# Appendix: Charging rate and relaxation time of a trench floor from pulsed-bias peak voltages

## A.1 Model and periodic peak voltage

A deep trench etched in silicon by an SF₆ plasma has reached a buried oxide. The bias is pulsed at 100 Hz, so that each period $P$ of 10 ms consists of an on-time $t_1$ and an off-time $t_2=P-t_1$. The duty cycle is $D=t_1/P$. The exposed floor is described by a model with four premises.

1. The floor is a single capacitor with constant capacitance per area $C$. Its voltage $V$ is taken across the oxide, is positive when the floor is positive, and is continuous when the bias switches.
2. During the on-time the floor receives a constant net current density $J>0$ and loses no charge by leakage. Thus $dV/dt=r$, with the charging rate $r=J/C$.
3. During the off-time the floor relaxes as $dV/dt=-V/\tau$, with a constant time constant $\tau$.
4. The values of $J$, $C$ and $\tau$ are the same for every pulse and every duty cycle.

Let $U_n$ be the voltage at the end of the $n$th on-time, and write $x=t_2/\tau$. The next off-time multiplies the voltage by $e^{-x}$, and the next on-time adds $rt_1$:

$$U_{n+1}=e^{-x}U_n+rt_1 .$$

For an initially uncharged floor $U_1=rt_1$, and the recurrence gives a geometric sum,

$$U_n=rt_1\sum_{k=0}^{n-1}e^{-kx}=V_p\left(1-e^{-nx}\right),$$

whose limit is the periodic peak voltage

$$V_p=\frac{Jt_1/C}{1-e^{-t_2/\tau}}=\frac{rt_1}{1-e^{-x}} . \tag{A1}$$

In this periodic state the voltage $V_p(1-e^{-x})$ lost in each off-time equals the voltage $rt_1$ gained in each on-time.

Equation (A1) is unchanged when $J$ and $C$ are multiplied by a common factor. No set of peak voltages can therefore separate them, and the unknowns of the inverse problem are $r$ and $\tau$.

## A.2 Data

The following $N=6$ readings $V_i$ of the peak voltage were made for this exercise and are rounded to three figures. Each is taken 100 periods after the start of pulsing on an uncharged floor. They are treated as readings of the periodic state, a premise that is checked in Section A.5.

| Reading $i$ | $t_1$ (ms) | $t_2$ (ms) | $V_i$ (V) | $y_i=V_i/t_1$ (V/ms) |
|---|---|---|---|---|
| 1 | 2 | 8 | 5.31 | 2.65 |
| 2 | 4 | 6 | 11.1 | 2.77 |
| 3 | 6 | 4 | 20.4 | 3.40 |
| 4 | 7 | 3 | 27.1 | 3.87 |
| 5 | 8 | 2 | 42.2 | 5.28 |
| 6 | 9 | 1 | 79.9 | 8.88 |

The error of a reading is defined by $\varepsilon_i=\ln(V_i/V_{p,i})$, where $V_{p,i}$ is the true peak voltage. The $\varepsilon_i$ are taken to be independent, with zero mean and a common standard deviation $\sigma$ of 2%, rounding included. The times are taken as free of error until Section A.7.

Errors are propagated to first order in the $\varepsilon_i$. To this order the standard deviation of the logarithm of a quantity is its relative standard deviation. Every ± denotes one standard deviation, and logarithms of dimensional quantities refer to the units V and ms.

## A.3 Sensitivities

Taking the logarithm of (A1) and using $\partial x/\partial\ln\tau=-x$ gives

$$\frac{\partial\ln V_p}{\partial\ln r}=1,\qquad \frac{\partial\ln V_p}{\partial\ln\tau}=g(x)\equiv\frac{x}{e^x-1}. \tag{A2}$$

The reciprocal $1/g=\sum_{k\ge0}x^k/(k+1)!$ increases strictly with $x$. Hence $g$ falls strictly from 1 at $x\to0$ to 0 at $x\to\infty$. A reading with a long off-time measures $r$, because $V_p\to rt_1$. A reading with a short off-time measures the product $r\tau$, because $V_p$ approaches $r\tau\,t_1/t_2$. Separating the two parameters requires readings with different values of $g$.

At fixed period, lengthening the on-time shortens the off-time by the same amount. The sensitivity to this change is

$$\kappa\equiv\left.\frac{\partial\ln V_p}{\partial t_1}\right|_P=\frac{1}{t_1}+\frac{g(x)}{t_2}>0. \tag{A3}$$

## A.4 Inversion from two readings

Take two readings $a$ and $b$ with off-times $t_{2a}>t_{2b}$. The rate $r$ cancels from the ratio

$$R=\frac{y_b}{y_a}=\frac{1-e^{-t_{2a}/\tau}}{1-e^{-t_{2b}/\tau}} .$$

By (A2), $d\ln R/d\ln\tau=g(x_b)-g(x_a)$, which is positive. The ratio thus rises strictly from 1 at $\tau\to0$ to $t_{2a}/t_{2b}$ at $\tau\to\infty$. There is a unique solution when $1<R<t_{2a}/t_{2b}$, and there is none otherwise.

For $t_{2a}=2t_{2b}$ the numerator factorises, leaving $R=1+e^{-x}$ with $x=t_{2b}/\tau$. The solution is then

$$\tau=-\frac{t_{2b}}{\ln(R-1)},\qquad r=y_b\,(2-R). \tag{A4}$$

The error of $\ln R$ is $\varepsilon_b-\varepsilon_a$, with standard deviation $\sqrt2\,\sigma$. Since $g(x)-g(2x)=x/(e^x+1)$, the relative error of the time constant is

$$\frac{\sigma_\tau}{\tau}=\sqrt2\,\sigma A(x),\qquad A(x)=\frac{e^x+1}{x}. \tag{A5}$$

The amplification $A$ diverges at both ends of the range of $x$. Its derivative vanishes where $(x-1)e^x=1$, that is at $x_0=1+W(1/e)$, with $W$ the principal branch of the Lambert function. This gives $x_0=$ 1.28 and a minimum amplification of 3.59. No pair with off-times in the ratio two can determine $\tau$ to better than 10.2% at the stated $\sigma$.

The data contain four such pairs; the table uses the three that have no reading in common.

| Pair $(a,b)$ | $R$ | $r$ (V/ms) | $\tau$ (ms) | $x$ | $A$ |
|---|---|---|---|---|---|
| (1, 3) | 1.281 | 2.45 | 3.15 ± 0.32 | 1.27 | 3.59 |
| (2, 4) | 1.395 | 2.34 | 3.23 ± 0.35 | 0.929 | 3.80 |
| (5, 6) | 1.683 | 2.81 | 2.62 ± 0.48 | 0.381 | 6.46 |

All three ratios lie between 1 and 2, so each pair has a solution. The last pair lies farthest from $x_0$ and has the largest amplification.

## A.5 Fit to all readings

Each reading, combined with a trial $\tau$, supplies an estimate of $\ln r$:

$$z_i(\tau)=\ln\left[y_i\left(1-e^{-x_i}\right)\right],\qquad x_i=\frac{t_{2,i}}{\tau}.$$

The logarithmic errors have equal variances, so the readings receive equal weights in

$$\chi^2(r,\tau)=\frac{1}{\sigma^2}\sum_{i=1}^N\left[z_i(\tau)-\ln r\right]^2 .$$

Write $g_i=g(x_i)$ and let a bar denote the mean over the readings. Because $dz_i/d\ln\tau=-g_i$, the two derivatives of $\chi^2$ vanish when

$$\ln r=\bar z,\qquad \sum_i(g_i-\bar g)\,z_i=0. \tag{A6}$$

The second condition is an equation for $\tau$ alone, and the first then gives $r$. Numerical solution yields a minimum at $\tau=$ 3.19 ms and $r=$ 2.40 V/ms. The table lists the fitted voltages, the residuals $z_i-\bar z$, and the error weights $w_i$ and $v_i$ derived in Section A.6.

| $i$ | $g_i$ | Fitted $V_p$ (V) | Residual (%) | $w_i$ | $v_i$ |
|---|---|---|---|---|---|
| 1 | 0.223 | 5.23 | 1.5 | -1.15 | 0.79 |
| 2 | 0.339 | 11.3 | -2.2 | -0.73 | 0.56 |
| 3 | 0.501 | 20.2 | 1.1 | -0.14 | 0.24 |
| 4 | 0.603 | 27.6 | -1.9 | 0.23 | 0.04 |
| 5 | 0.719 | 41.3 | 2.2 | 0.65 | -0.19 |
| 6 | 0.852 | 80.4 | -0.7 | 1.13 | -0.44 |

The approach to the periodic state is slowest for the shortest off-time. With the fitted $\tau$, the relative deficit $e^{-nx}$ of reading 6 after 100 periods is 2.5 × 10⁻¹⁴. This is far below $\sigma$, so the fit is consistent with the premise of Section A.2.

## A.6 Propagation of random errors

Let the errors $\varepsilon_i$ displace the estimates from the true parameters by $\delta\ln r$ and $\delta\ln\tau$. By (A2), the residual of reading $i$ is then $\varepsilon_i-\delta\ln r-g_i\,\delta\ln\tau$. Minimising the sum of the squared residuals is a straight-line regression of $\varepsilon_i$ on $g_i$, with slope and intercept

$$\delta\ln\tau=\sum_i w_i\varepsilon_i,\qquad \delta\ln r=\sum_i v_i\varepsilon_i, \tag{A7}$$

where

$$w_i=\frac{g_i-\bar g}{S},\qquad v_i=\frac1N-\bar g\,w_i,\qquad S=\sum_i(g_i-\bar g)^2 .$$

To first order the $g_i$ may be evaluated at the fitted $\tau$. The weights satisfy $\sum w_i=0$, $\sum v_i=1$ and $\sum w_i^2=1/S$. For independent errors it follows that

$$\operatorname{var}(\ln\tau)=\frac{\sigma^2}{S},\qquad \operatorname{var}(\ln r)=\sigma^2\left(\frac1N+\frac{\bar g^2}{S}\right),\qquad \operatorname{cov}(\ln r,\ln\tau)=-\frac{\sigma^2\bar g}{S}. \tag{A8}$$

The data give $\bar g=$ 0.539 and $S=$ 0.276. The relative errors are 3.8% for $\tau$ and 2.2% for $r$, and the inferred parameters are

- charging rate $r=$ (2.40 ± 0.05) V/ms,
- relaxation time $\tau=$ (3.19 ± 0.12) ms.

Their correlation coefficient is -0.93. It is negative because a larger $r$ and a longer $\tau$ both raise every peak, so that an excess of one is partly compensated by a deficit of the other. The two end readings, 1 and 6, contribute 72% of the variance of $\ln\tau$.

Equation (A8) also bounds what another choice of off-times could achieve. Since $0<g_i<1$, one has $S\le\sum_i(g_i-\tfrac12)^2<N/4$, and therefore $\sigma_\tau/\tau>2\sigma/\sqrt N$. For six readings this bound is 1.6%.

The residual vector is the projection of the error vector onto the $N-2$ directions orthogonal to $(1,\dots,1)$ and $(g_1,\dots,g_N)$. The expected minimum of $\chi^2$ is consequently $N-2=4$, and the fit gives 4.1.

## A.7 Propagation of systematic errors

Equation (A7) does not require independent errors, so it also applies to an error shared by all readings. Three cases are considered.

**Gain.** If every reading is multiplied by $1+\eta$, then $\varepsilon_i=\eta$ to first order. The sum rules for the weights give $\delta\ln r=\eta$ and $\delta\ln\tau=0$. The residuals do not change, so $\chi^2$ cannot reveal this error.

**Offset.** If a constant $V_0$ is added to every reading, then $\varepsilon_i=V_0/V_{p,i}$. This error is largest for reading 1, whose weight $w_1$ is negative.

**Timing.** If the true on-time exceeds the nominal one by $\Delta t$ at unchanged period, then $\varepsilon_i=\kappa_i\Delta t$, with $\kappa_i$ from (A3).

The table gives the resulting shifts of the estimates for an assumed size of each error.

| Source | Assumed size | $\delta\ln r$ (%) | $\delta\ln\tau$ (%) |
|---|---|---|---|
| Gain $\eta$ | 3% | 3.0 | 0 |
| Offset $V_0$ | 0.1 V | 2.0 | -2.5 |
| Timing $\Delta t$ | 0.05 ms | 0.8 | 3.1 |

The assumed offset and timing errors shift $\tau$ in opposite directions, each by more than half of its random error. Repeating the whole series $M$ times with independent random errors divides the variances (A8) by $M$ and leaves these shifts unchanged. The uncertainties quoted below omit the systematic shifts.

## A.8 Derived quantities

**Net current density.** Finding $J=rC$ requires a separate value of $C$. Take a parallel-plate model of the oxide, $C=\epsilon_r\epsilon_0/d$, with $\epsilon_0$ the vacuum permittivity, an assumed thickness $d=$ 1 µm and an assumed relative permittivity $\epsilon_r=$ 4. Then $C=$ 3.54 nF/cm², and the model's net current density is $J=$ 0.0851 A/m². An assumed independent relative error of 5% in $C$ adds in quadrature to that of $r$, giving 5.5% for $J$.

**Predicted peak voltage.** At another pulse setting, with sensitivity $g_*$, the error of the prediction is $\delta\ln V_p=\delta\ln r+g_*\,\delta\ln\tau$. Inserting (A8) gives

$$\operatorname{var}(\ln V_p)=\sigma^2\left[\frac1N+\frac{(g_*-\bar g)^2}{S}\right]. \tag{A9}$$

The relative error is smallest, $\sigma/\sqrt N$, where $g_*=\bar g$.

**Largest duty cycle under a voltage limit.** Let the peak be restricted to an assumed limit $V_{\rm lim}=$ 30 V. At fixed period $V_p$ rises strictly with $t_1$, by (A3), from zero at $t_1\to0$ to infinity at $t_1\to P$. The equation $V_p=V_{\rm lim}$ therefore has one root, which lies at $t_1=$ 7.23 ms, where $g_*=$ 0.629.

There (A9) gives a relative error of 0.88% for the predicted peak. Dropping the covariance term would give the larger value 3.3%. Holding $V_p$ at the limit requires $\delta t_1=-\delta\ln V_p/\kappa$, so the largest admissible duty cycle at 100 Hz is (72.3 ± 0.2)%.

**Effect of the pulse frequency.** Extend premise 4 so that $r$ and $\tau$ are also independent of the period. With $x=(1-D)P/\tau$, equation (A1) becomes

$$V_p=r\tau\,\frac{D}{1-D}\,\frac{x}{1-e^{-x}} .$$

The last factor exceeds 1, because $1-e^{-x}<x$, and tends to 1 as $P\to0$. At fixed duty cycle, $r\tau D/(1-D)$ is thus the greatest lower bound of the peak voltage over all frequencies. The relative error of $r\tau$ follows from (A9) with $g_*=1$, and the data give $r\tau=$ (7.67 ± 0.15) V.

Setting the lower bound equal to the voltage limit gives

$$D_\infty=\frac{V_{\rm lim}}{V_{\rm lim}+r\tau},\qquad \delta D_\infty=-D_\infty(1-D_\infty)\,\delta\ln(r\tau).$$

For the inferred parameters $D_\infty=$ (79.6 ± 0.3)%. At a duty cycle of $D_\infty$ or more, the peak voltage of the model exceeds the assumed limit at every pulse frequency.

The plot below shows the six readings against the duty cycle, together with (A1) at 100 Hz for the fitted $r=$ 2.40 V/ms and $\tau=$ 3.19 ms. The fitted curve lies close to $rt_1$ at small $D$, where the floor relaxes almost completely between pulses, and approaches the lower bound $r\tau D/(1-D)$ at large $D$. It reaches the assumed limit of 30 V at $D=$ 72.3%, whereas the lower bound reaches it at $D_\infty=$ 79.6%, so a higher pulse frequency can extend the admissible duty cycle only across this interval.

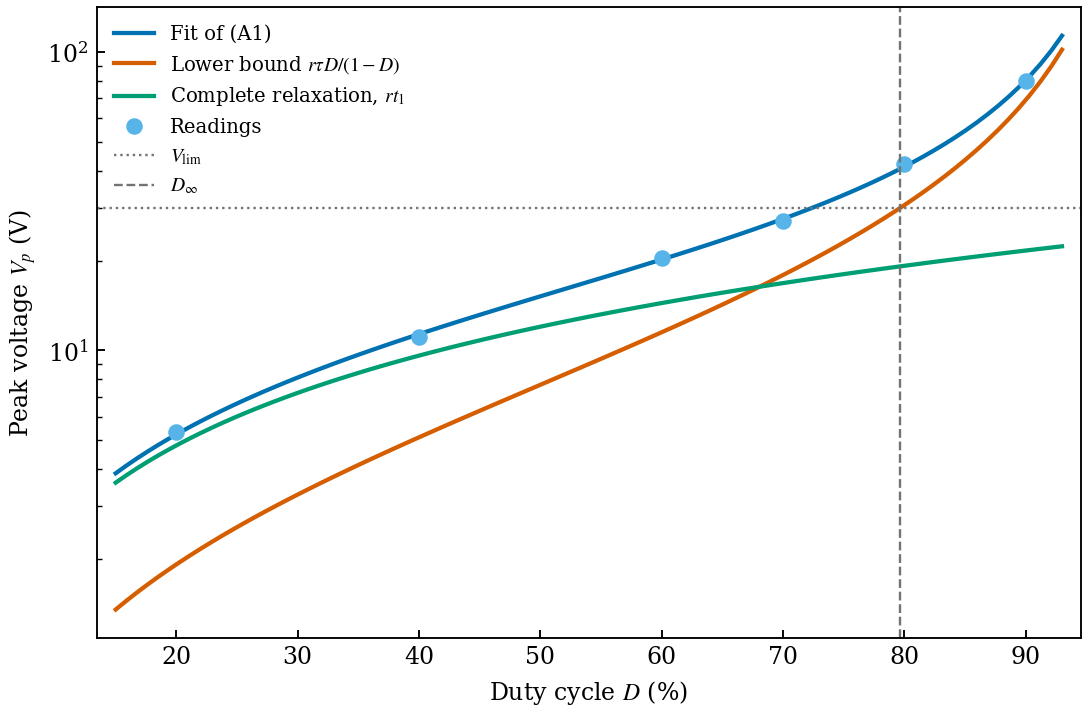

